# A facet angle from ripple growth, and the 45° threshold

## What I have and what I want

A planar facet of a silicon nitride spacer is bombarded by a parallel argon ion beam. Shallow sinusoidal corrugations were put on the facet beforehand, and their amplitudes were read before and after the bombardment. From the amplitude ratios I want three things: the angle $\theta$ between the beam and the facet normal, the strength $C$ with which an ion moves surface material, and the strength $B$ of the short-wavelength smoothing. The readings are made for the exercise and rounded as data are. I treat the nitride as a model solid described by $C$ and $B$, so I need no tabulated property of it.

Axes: $z$ is the outward normal of the mean facet, $x$ is the direction of the beam's projection on the facet, and $y$ lies in the facet perpendicular to $x$. The height is $h(x,y)$. I call a corrugation parallel when its wavevector lies along $x$ and perpendicular when it lies along $y$. The fluence $\Phi$ counts ions per area perpendicular to the beam.

| corrugation | wavelength / nm | symbol | $\ln(\text{final amplitude}/\text{initial amplitude})$ |
|---|---|---|---|
| parallel | 50 | $L_{x1}$ | 0.23 |
| parallel | 25 | $L_{x2}$ | 0.45 |
| perpendicular | 50 | $L_{y1}$ | −0.29 |
| perpendicular | 25 | $L_{y2}$ | −1.61 |

The fluence is 6 × 10¹⁶ ions/cm², with a relative standard error of 3 %. Each logarithm has an independent standard error $s=$ 0.02, rounding included. The initial amplitude is 0.3 nm throughout, and I take the wavelengths as exact. I use the first three readings for the inference and keep the fourth for a check.

## Premises of the model

1. Erosion is neglected: ions move material but remove none.
2. One ion displaces many small volumes. The sum of volume times tangential displacement is a vector along the beam's projection on the local surface, with magnitude $C\sin\theta_{\rm loc}$, where $\theta_{\rm loc}$ is the local angle of incidence. $C$ has the dimension of length to the fourth power.
3. Displacements are short compared with the corrugation wavelength, slopes are small, and every point of the surface is lit.
4. A further ion-driven relaxation adds $-B\nabla^4h$ to the height change per fluence, with $B>0$ and the same in both directions.

## From one ion to the smoothing coefficients

The beam direction is $\mathbf e=(\sin\theta,0,-\cos\theta)$. With slopes $p=h_x$ and $r=h_y$ the local normal is

$$\mathbf n=\frac{(-p,-r,1)}{\sqrt{1+p^2+r^2}},\qquad \cos\theta_{\rm loc}=-\mathbf e\cdot\mathbf n=\frac{\cos\theta+p\sin\theta}{\sqrt{1+p^2+r^2}} .$$

The tangential part of the beam direction is $\mathbf t=\mathbf e+\cos\theta_{\rm loc}\,\mathbf n$. Its length is $\sin\theta_{\rm loc}$, so premise 2 says that one ion contributes $C\mathbf t$.

Next I need the number of hits. Per area of the mean facet and per unit fluence it is $\sqrt{1+p^2+r^2}\,\cos\theta_{\rm loc}=\cos\theta+p\sin\theta$. The displaced moment per facet area and per fluence therefore has the components

$$m_x=C(\cos\theta+p\sin\theta)\,t_x,\qquad m_y=C(\cos\theta+p\sin\theta)\,t_y .$$

To first order in the slopes, $t_x=\sin\theta-p\cos\theta$ and $t_y=-r\cos\theta$. Multiplying out and keeping first order,

$$m_x=C\left[\tfrac12\sin2\theta-p\cos2\theta\right],\qquad m_y=-C\,r\cos^2\theta .$$

The factor $\cos2\theta$ is the difference of two effects. A slope $p>0$ faces the beam. It collects more ions, which raises the moment by $Cp\sin^2\theta$. It is also hit more steeply, so each ion carries material less far, which lowers the moment by $Cp\cos^2\theta$.

Material is conserved and displacements are short, so the height changes by minus the divergence of the moment. With the relaxation of premise 4,

$$\frac{\partial h}{\partial\Phi}=S_x h_{xx}+S_y h_{yy}-B\nabla^4h,\qquad S_x=C\cos2\theta,\quad S_y=C\cos^2\theta .$$

A positive $S$ smooths and a negative $S$ roughens. A corrugation of wavenumber $k$ changes its amplitude by the factor $e^{L}$ with

$$L_x=-\Phi\,(S_xk^2+Bk^4),\qquad L_y=-\Phi\,(S_yk^2+Bk^4).$$

## The threshold

For $0\le\theta<\pi/2$ the coefficient $S_x$ changes sign once, at $\theta=\pi/4$, which is 45°. Up to and including that angle $S_x\ge0$, and since $B>0$ each parallel corrugation decays. Beyond it $S_x<0$, and parallel corrugations with $k^2<-S_x/B$ grow.

I also want to know whether some oblique wavevector could grow earlier. For a wavevector at an angle $\varphi$ to $x$ the coefficient of $k^2$ is

$$S_x\cos^2\varphi+S_y\sin^2\varphi=C\left(\cos^2\theta-\sin^2\theta\cos^2\varphi\right).$$

This is smallest at $\varphi=0$. So no direction is unstable before the parallel one, and beyond the threshold the fastest growth belongs to wavevectors along the beam projection.

In my table $L_{x1}$ is positive. With $B>0$ this already requires $S_x<0$, so within the model the facet lies beyond the threshold. How far beyond is the quantitative question.

## Inverting three readings

Let $k_1$ be the wavenumber of the longer corrugation. The shorter one has $2k_1$. I define dimensionless unknowns

$$a=\Phi k_1^2S_x,\qquad b=\Phi k_1^2S_y,\qquad z=\Phi k_1^4B .$$

The three readings then obey linear equations:

$$L_{x1}=-(a+z),\qquad L_{x2}=-(4a+16z),\qquad L_{y1}=-(b+z).$$

Eliminating $a$ from the first two gives $4L_{x1}-L_{x2}=12z$, and eliminating $z$ gives $L_{x2}-16L_{x1}=12a$. Hence

$$a=\frac{L_{x2}-16L_{x1}}{12},\qquad z=\frac{4L_{x1}-L_{x2}}{12},\qquad b=-L_{y1}-z .$$

The numbers are $a=$ −0.269, $b=$ 0.251 and $z=$ 0.0392.

The ratio of the two smoothing coefficients contains the angle alone:

$$\rho\equiv\frac ab=\frac{\cos2\theta}{\cos^2\theta}=1-\tan^2\theta\quad\Rightarrow\quad \tan\theta=\sqrt{1-\rho}.$$

The strength follows from $2\cos^2\theta-\cos2\theta=1$, which gives $2S_y-S_x=C$. With $c\equiv2b-a$,

$$C=\frac{c}{\Phi k_1^2},\qquad B=\frac{z}{\Phi k_1^4}.$$

So I infer

- $\theta=$ 55.2°,
- $C=$ 0.0814 nm⁴,
- $B=$ 0.262 nm⁶.

Before going on I check that the facet was lit everywhere. The condition is $\cos\theta+p\sin\theta>0$, so no slope may fall below $-\cot\theta$. The steepest parallel corrugation is the short one at the end, with a maximum slope of 0.118. The inferred angle allows slopes up to $\cot\theta=$ 0.695 on the side turned away from the beam, so the condition holds.

## How errors reach the angle

Write $t=\tan\theta$. Differentiating $t^2=1-\rho$ gives

$$2t(1+t^2)\,d\theta=-d\rho=-\frac{da-\rho\,db}{b}.$$

Because $b(1+t^2)=b(2-\rho)=2b-a=c$, this becomes

$$d\theta=\frac{-da+\rho\,db}{2ct}.$$

The inversion formulas supply

$$da=-\tfrac43dL_{x1}+\tfrac1{12}dL_{x2},\qquad db=-\tfrac13dL_{x1}+\tfrac1{12}dL_{x2}-dL_{y1}.$$

Inserting them and using $\rho=1-t^2$, I find the three sensitivities

$$\frac{\partial\theta}{\partial L_{x1}}=\frac{3+t^2}{6ct},\qquad \frac{\partial\theta}{\partial L_{x2}}=-\frac{t}{24c},\qquad \frac{\partial\theta}{\partial L_{y1}}=\frac{t^2-1}{2ct}.$$

For an increase of one reading by $s$ the inferred angle moves as follows.

| reading raised by $s$ | change of $\theta$ / degrees |
|---|---|
| $L_{x1}$ | 0.873 |
| $L_{x2}$ | −0.0892 |
| $L_{y1}$ | 0.554 |

Independent errors add in squares:

$$\sigma_\theta=s\sqrt{\left(\frac{3+t^2}{6ct}\right)^2+\left(\frac{t}{24c}\right)^2+\left(\frac{t^2-1}{2ct}\right)^2}.$$

This gives $\sigma_\theta=$ 1.04°. The inferred angle exceeds the threshold by 9.8 of these standard errors.

The derivation is linear in the errors, so I test it by repeating the full inversion with $L_{x1}$ changed by a whole $s$. Raising it moves the angle by 0.863°, and lowering it moves the angle by −0.883°. The linear formula gives 0.873° either way.

A trap: $a$ and $b$ are both corrected with the same $z$, so their errors are correlated. From the differentials above, their covariance is

$$\left[\tfrac43\cdot\tfrac13+\left(\tfrac1{12}\right)^2\right]s^2>0 .$$

In the variance of $-a+\rho b$ it enters with the factor $-2\rho$, which is positive beyond the threshold. Treating $a$ and $b$ as independent would thus understate the error, giving 0.905° here.

At the threshold itself $t=1$ and the sensitivity to $L_{y1}$ vanishes. The reason is that $a=0$ there: the ratio $a/b$ then stays zero whatever $b$ is. An error in the perpendicular reading cannot, to first order, move a facet across the threshold.

## Errors of the two strengths

For $C$ I need $c$ in terms of the readings:

$$c=2b-a=-2L_{y1}+\frac{8L_{x1}+L_{x2}}{12},\qquad \sigma_c=s\sqrt{\left(\tfrac23\right)^2+\left(\tfrac1{12}\right)^2+2^2}.$$

For $B$ I need

$$\sigma_z=s\sqrt{\left(\tfrac13\right)^2+\left(\tfrac1{12}\right)^2}.$$

The fluence now matters. The quantities $a$, $b$ and $z$ come from the logarithms alone, while $C$ and $B$ are inversely proportional to $\Phi$. With an independent relative error $f$ of the fluence,

$$\left(\frac{\sigma_C}{C}\right)^2=\left(\frac{\sigma_c}{c}\right)^2+f^2,\qquad \left(\frac{\sigma_B}{B}\right)^2=\left(\frac{\sigma_z}{z}\right)^2+f^2 .$$

The results are $\sigma_C=$ 0.0051 nm⁴, or 6.2 % of $C$, and $\sigma_B=$ 0.047 nm⁶, or 18 % of $B$. The angle is free of the fluence error, because $\Phi$ cancels in $a/b$.

## What happens if I leave out the relaxation

It is tempting to use the two long-wavelength readings alone and set $z=0$. The ratio would then be taken as

$$\rho'=\frac{L_{x1}}{L_{y1}}=\frac{a+z}{b+z},\qquad \rho'-\rho=\frac{z\,(b-a)}{b\,(b+z)} .$$

Here $b-a=\Phi k_1^2C\sin^2\theta$ is positive, and so are $b$ and $z$. The shortcut therefore overstates $\rho$ and understates the angle. With my readings it gives 53.2°, which is too low by 2.0°. That bias exceeds $\sigma_\theta$, so the short parallel corrugation earns its place, while its own reading error $s$ moves the angle by less than a tenth of $\sigma_\theta$.

## The ripple wavelength this facet selects

The inferred parameters fix which parallel ripple grows fastest. Setting the derivative of $-S_xk^2-Bk^4$ with respect to $k^2$ to zero gives $k_*^2=-S_x/(2B)$, so

$$\lambda_*=\lambda_1\sqrt{\frac{2z}{-a}},\qquad L_*=\frac{a^2}{4z},$$

where $\lambda_1$ is the longer wavelength in the table and $L_*$ is the logarithmic growth over the same fluence. I obtain $\lambda_*=$ 27.0 nm and $L_*=$ 0.462.

For the error I differentiate $\ln\lambda_*=\ln\lambda_1+\tfrac12\ln(2z)-\tfrac12\ln(-a)$:

$$\frac{\partial\ln\lambda_*}{\partial L_{x1}}=\frac12\left(\frac1{3z}+\frac4{3a}\right),\qquad \frac{\partial\ln\lambda_*}{\partial L_{x2}}=-\frac1{24}\left(\frac1z+\frac1a\right).$$

Since $a<0<z$, the two terms in each bracket have opposite signs and partly cancel. The sum in squares gives $\sigma_{\lambda_*}=$ 1.1 nm, or 4.0 % of $\lambda_*$. That is a smaller relative error than the one of $B$. The fluence drops out here too, because $\lambda_*$ depends on the ratio $z/a$.

## Two checks with different reach

**The reserved reading.** The model predicts

$$L_{y2}=-(4b+16z)=4L_{y1}-4L_{x1}+L_{x2}.$$

The prediction is −1.63 and the reading is −1.61. Their difference has the standard error $s\sqrt{1+4^2+4^2+1}=$ 0.117, so they agree within it. This relation holds for any $S_x$ and $S_y$. It tests the common $k^4$ term and says nothing about the angular law.

Does the model fixed by three readings also pass through the fourth? The plot shows the logarithmic amplitude change against wavelength for both orientations, with the inferred $a$, $b$ and $z$ held fixed at a fluence of 6 × 10¹⁶ ions/cm². Three points lie on the curves by construction, and the reserved perpendicular reading at 25 nm falls close to its curve, while the parallel curve stays above zero over the range shown and peaks at $\lambda_*$.

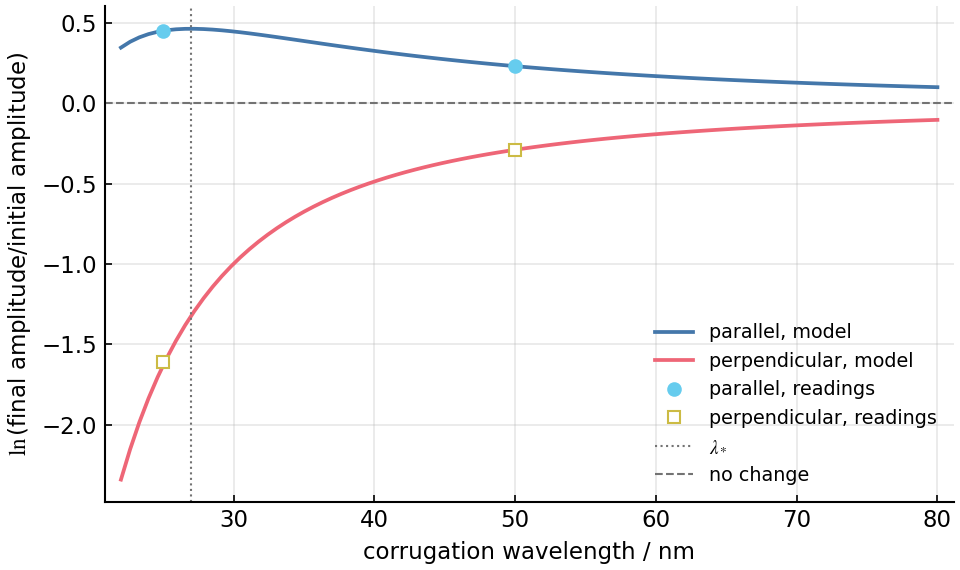

**The facet profile.** A cross-section, also made for the exercise, gives the angle between beam and facet normal directly as 56° with a standard error of 1°. I had left it aside so far. The difference from the ripple result is 0.78°, and its standard error is 1.4°. This check does bear on the angular law, because the ripple result rests on $S_x/S_y=1-\tan^2\theta$. The data are consistent with a displacement proportional to $\sin\theta_{\rm loc}$.

## Where I would spend more readings

Suppose I can take $N$ readings in total and average them, with $n_i$ of them for the $i$-th of the three corrugations used. With sensitivities $g_i=\partial\theta/\partial L_i$ the variance of the angle is $s^2\sum_i g_i^2/n_i$. By the Cauchy–Schwarz inequality

$$\left(\sum_i\frac{g_i^2}{n_i}\right)\left(\sum_i n_i\right)\ge\left(\sum_i|g_i|\right)^2,$$

with equality when $n_i$ is proportional to $|g_i|$. Treating the $n_i$ as continuous, I should give 58 % of the readings to $L_{x1}$, 5.9 % to $L_{x2}$ and 37 % to $L_{y1}$. Compared with equal shares, this multiplies $\sigma_\theta$ by 0.843.

## Result for the notebook

With erosion neglected, a displacement proportional to $\sin\theta_{\rm loc}$ and a smoothing $k^4$ term, parallel ripples grow if and only if $\theta>\pi/4$ and $k^2<-S_x/B$. For this facet the ripple data give $\theta=$ 55.2° ± 1.0°, on the unstable side of the threshold.